INTERFACE ROUGHNESS FROM THE LOSS OF REFLECTIVITY FRINGE CONTRAST

During solid-phase epitaxial regrowth the buried boundary between amorphous layer and crystal moves toward the surface. Light reflected at this boundary interferes with light reflected at the surface, so the reflectance oscillates as the boundary moves. A spread in boundary depth mixes different phases of this oscillation and changes its amplitude. The seven problems below turn this change into a measure of the spread.

Conventions and premises

• Light of vacuum wavelength λ falls at normal incidence from a medium of index 1. The vacuum wavenumber is k = 2π/λ.
• Fields vary in time as exp(−iωt). The amorphous index is N = n + iκ and the crystal index is N_c = n_c + iκ_c, with n and κ positive. A wave travelling to larger depth z in the amorphous layer varies as exp(iNkz) and decays.
• The surface is flat. The crystal is thick enough that no light returns from its back side.
• The buried boundary is sharp at each lateral position, and its reflection is weak.
• An asterisk as a superscript, as in r₀*, marks the complex conjugate. Angle brackets ⟨ ⟩ mark an average over the illuminated area.

PROBLEM 1. Reflection from a flat buried boundary

The boundary lies at depth d. Find the reflected amplitude r, and expand it to first order in the reflection coefficient of the boundary.

Solution

Continuity of the tangential electric and magnetic fields gives the reflection coefficients of the two interfaces:

r₀ = (1 − N)/(1 + N) at the surface, seen from outside,
r₁ = (N − N_c)/(N + N_c) at the buried boundary.

Seen from inside the layer, the surface has the coefficient −r₀. The transmission coefficients are 2/(1 + N) on entry and 2N/(1 + N) on exit. Their product is 4N/(1 + N)² = 1 − r₀².

One round trip through the layer multiplies the wave by

E = exp(2iNkd), with |E| = exp(−2κkd).

The reflected waves add up to

r = r₀ + (1 − r₀²) r₁E [1 − r₀r₁E + (r₀r₁E)² − …].

For |r₀r₁E| < 1 the geometric series sums to

r = (r₀ + r₁E)/(1 + r₀r₁E).

To first order in r₁ this is

r ≈ r₀ + (1 − r₀²) r₁E.

The first term comes from the surface. The second has entered the layer, been reflected once at the boundary and left again.

PROBLEM 2. The fringe in the reflectance

Find the reflectance |r|² to first order in r₁. Identify the fringe amplitude and the change in depth that makes one full fringe. Show that the second-order terms leave this amplitude unchanged.

Solution

Define B = r₀*(1 − r₀²)r₁ and write B = |B| exp(iφ). Squaring the first-order amplitude gives

|r|² ≈ |r₀|² + 2 Re(BE)
= |r₀|² + 2|B| exp(−2κkd) cos(2nkd + φ).

The fringe amplitude is the factor in front of the cosine:

A_flat(d) = 2|B| exp(−2κkd).

It contains the absorption on the way down and back. One full fringe requires 2nkΔd = 2π, hence

Δd = λ/(2n).

The second-order part of |r|² has two pieces. One is proportional to |E|², which decays with depth and does not oscillate. The other comes from r₀* times the second term of the series and is the real part of a constant times E². It oscillates with the phase 4nkd, twice the fringe phase. Neither piece contributes to the component with phase 2nkd. If the fringe amplitude is read as the coefficient of that component, its first correction is of third order in r₁.

PROBLEM 3. From one depth to many

The boundary now has the local depth d̄ + ζ, where d̄ is the mean depth and ⟨ζ⟩ = 0. Its slopes are gentle: each small patch reflects like a flat layer of the local depth at normal incidence. One detector accepts the specular beam alone, and another collects all reflected light. Show that both record the same fringe to first order in r₁.

Solution

The specular field is the area average of the local reflected field, so the first detector records |⟨r⟩|². The second adds the power from all patches and records ⟨|r|²⟩. Inserting the first-order amplitude gives

|⟨r⟩|² = |r₀|² + 2 Re(B⟨E⟩) + second order,
⟨|r|²⟩ = |r₀|² + 2 Re(B⟨E⟩) + second order.

The difference between the two signals is the variance of r:

⟨|r|²⟩ − |⟨r⟩|² = |(1 − r₀²)r₁|² (⟨|E|²⟩ − |⟨E⟩|²) + higher order.

It starts at second order in r₁. Both fringes are therefore governed by

⟨E⟩ = exp(2iNkd̄) ⟨exp(2iNkζ)⟩.

The first factor is the flat-boundary result at the mean depth. The second carries the whole effect of the roughness. It depends on the distribution of depths and contains no lateral length. Within the gentle-slope premise, fine ripples and slow depth variations with the same distribution change the fringe amplitude by the same factor.

PROBLEM 4. The Gaussian average

The depth deviation ζ has a Gaussian distribution with standard deviation s. The mean depth is so much larger than s that the part of the Gaussian above the surface can be dropped from the physical description. Evaluate the roughness factor.

Solution

The average is

⟨exp(2iNkζ)⟩ = [1/(s√(2π))] ∫ exp[−ζ²/(2s²) + 2iNkζ] dζ,

with the integral from −∞ to ∞. Completing the square in the exponent gives

−ζ²/(2s²) + 2iNkζ = −(ζ − 2iNks²)²/(2s²) − 2N²k²s².

The integrand is analytic and vanishes at both ends of the strip between the real axis and the shifted line. The shift therefore leaves the Gaussian integral at s√(2π), and

⟨exp(2iNkζ)⟩ = exp(−2N²k²s²).

With N² = n² − κ² + 2inκ this separates into a modulus and a phase:

⟨exp(2iNkζ)⟩ = exp[−2k²s²(n² − κ²)] · exp(−4inκk²s²).

The modulus multiplies the fringe amplitude. With k = 2π/λ it reads

M = exp[−8π²s²(n² − κ²)/λ²].

The fringe amplitude of the rough boundary is

A(d̄) = 2|B| exp(−4πκd̄/λ) · M.

The first exponential is the absorption at the mean depth, and M is the additional roughness factor. For n > κ, M is below 1 and roughness lowers the contrast.

PROBLEM 5. Why κ² enters with the opposite sign, and what happens to the phase

Explain the sign of κ² in M. Find the error in depth and regrowth rate when the fringe phase is read as if the boundary were flat.

Solution

A patch at deviation ζ contributes with the weight exp(−2κkζ), so shallow patches count more than deep ones. Multiplying the Gaussian by this weight gives

exp[−ζ²/(2s²) − 2κkζ] = exp(2κ²k²s²) · exp[−(ζ + 2κks²)²/(2s²)].

The weighted distribution is again a Gaussian of spread s. Its centre is shallower by

δ = 2κks² = 4πκs²/λ,

and its total weight has grown by exp(2κ²k²s²). This growth is the κ² term in M. The spread of phases about the new centre contributes exp(−2n²k²s²), the n² term.

The new centre also explains the phase found in Problem 4, because 4nκk²s² = 2nkδ. The fringe becomes

A(d̄) cos[2nk(d̄ − δ) + φ].

A reading that assumes a flat boundary returns the depth d̄ − δ, which is too shallow by δ.

Let the true regrowth rate be v = −dd̄/dt. The apparent rate is

v_app = v + 2κk d(s²)/dt.

Constant roughness leaves the rate unchanged. Roughness that grows during regrowth makes the apparent rate too high.

PROBLEM 6. Solving for the roughness

(a) Find s from a known roughness factor M. (b) Find the error in s caused by a small relative error in M. (c) The fringe amplitude is A₁ at mean depth d₁ and A₂ at the later, smaller mean depth d₂. The spreads at these depths are s₁ and s₂. Find s₂ without knowing |B|.

Solution

(a) For n > κ and 0 < M ≤ 1, taking the logarithm of M gives

s = (λ/2π) √{ln(1/M)/[2(n² − κ²)]}.

(b) Differentiating M gives dM/ds = −4k²(n² − κ²)sM. A relative error ε in M therefore produces, to first order, an error in s of magnitude

|Δs| = |ε|/[4k²(n² − κ²)s].

The same relative error in M produces a larger absolute error in s when the boundary is smoother.

(c) The constant 2|B| cancels in the ratio of the amplitudes:

A₂/A₁ = exp[2κk(d₁ − d₂)] · exp[−2k²(n² − κ²)(s₂² − s₁²)].

Solving for the spread gives

s₂² = s₁² + [2κk(d₁ − d₂) − ln(A₂/A₁)]/[2k²(n² − κ²)].

The first term in the bracket is the logarithm of the amplitude gain expected from reduced absorption. The second is the logarithm of the gain that was read. Their difference measures the added roughness.

PROBLEM 7. Amorphous silicon on silicon

A model of amorphous silicon on crystalline silicon is probed at λ = 633 nm. The boundary has a Gaussian depth spread s = 5 nm about a mean depth d̄ = 100 nm. The amorphous index is assumed to have n = 4.8 and κ = 0.6. The crystal index is assumed to have n_c = 3.9 and κ_c = 0.02. The numerical results belong to this model.

(a) Find the roughness factor, the fringe amplitude and the depth error.
(b) Tabulate the roughness factor for other spreads.
(c) In a made-up run the boundary is flat at d₁ = 200 nm. When it reaches d₂ = 100 nm, the fringe amplitude has become 2.94 times its first value. Find the spread at d₂ and its sensitivity to the assumed κ.

Solution

(a) The assumed amorphous index gives n² − κ² = 22.7. The exponent of the roughness factor has the magnitude

8π²s²(n² − κ²)/λ² = 0.112,

and therefore

M = 0.894.

The roughness removes 10.6 % of the fringe amplitude.

One full fringe corresponds to a depth change λ/(2n) = 65.9 nm. The absorption factor at the mean depth is exp(−4πκd̄/λ) = 0.304. With the coefficients of Problem 1, a flat boundary at this depth has a fringe amplitude of 2.80 % of the incident power. The rough boundary has 2.51 %.

The depth read from the fringe phase is too shallow by δ = 0.298 nm.

The weak-reflection premise can be checked for the flat boundary. Relative to the fringe amplitude, the second-order terms of Problem 2 have a magnitude of at most

|(1 − r₀²)r₁E|/(2|r₀|) + |r₀r₁E| = 0.0407.

By Problem 2 these terms do not enter the component with phase 2nkd.

(b) The same formula gives:

Spread s | Roughness factor M
2 nm | 0.982
5 nm | 0.894
10 nm | 0.640
20 nm | 0.167

The exponent grows as s², so doubling the spread raises M to the fourth power.

The fringe becomes weaker and its extrema move to larger mean depth as the spread grows from zero to 10 nm and 20 nm. Plotted is the oscillating part of the reflectance to first order in r₁, in percent of the incident power, against the mean depth d̄. The wavelength is held at 633 nm, and both indices keep their assumed values.

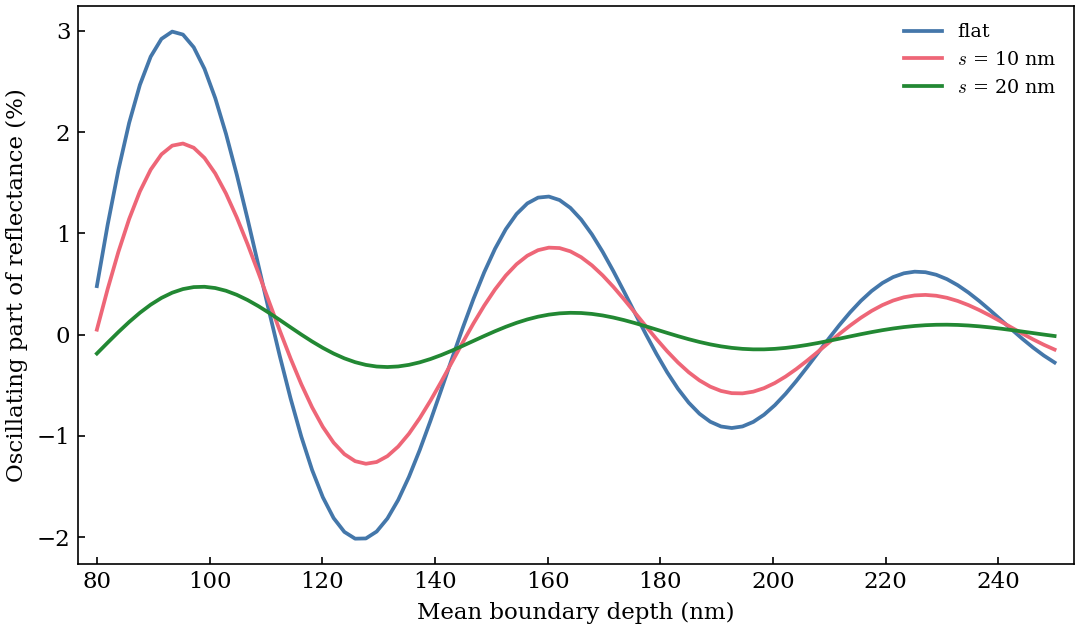

For s = 5 nm, a relative error of 1 % in M produces an error of 0.224 nm in s.

(c) The reduced absorption between the two depths contributes 2κk(d₁ − d₂) = 1.19. The reading contributes ln(A₂/A₁) = 1.08. The difference, 0.113, is the exponent due to roughness. With s₁ = 0 the formula of Problem 6 gives

s₂ = 5.02 nm.

If κ is raised by 0.01 and the reading is kept, the inferred spread rises to 5.45 nm. The absorption term is multiplied by the full distance d₁ − d₂, so an error in κ passes into the small difference from which s₂ is found.

Result

For a weakly reflecting buried boundary with gentle slopes and Gaussian depth spread s, the normal-incidence fringe amplitude is the flat-boundary amplitude at the mean depth, multiplied by

M = exp[−8π²s²(n² − κ²)/λ²].

In the silicon model at 633 nm, a spread of 5 nm gives M = 0.894.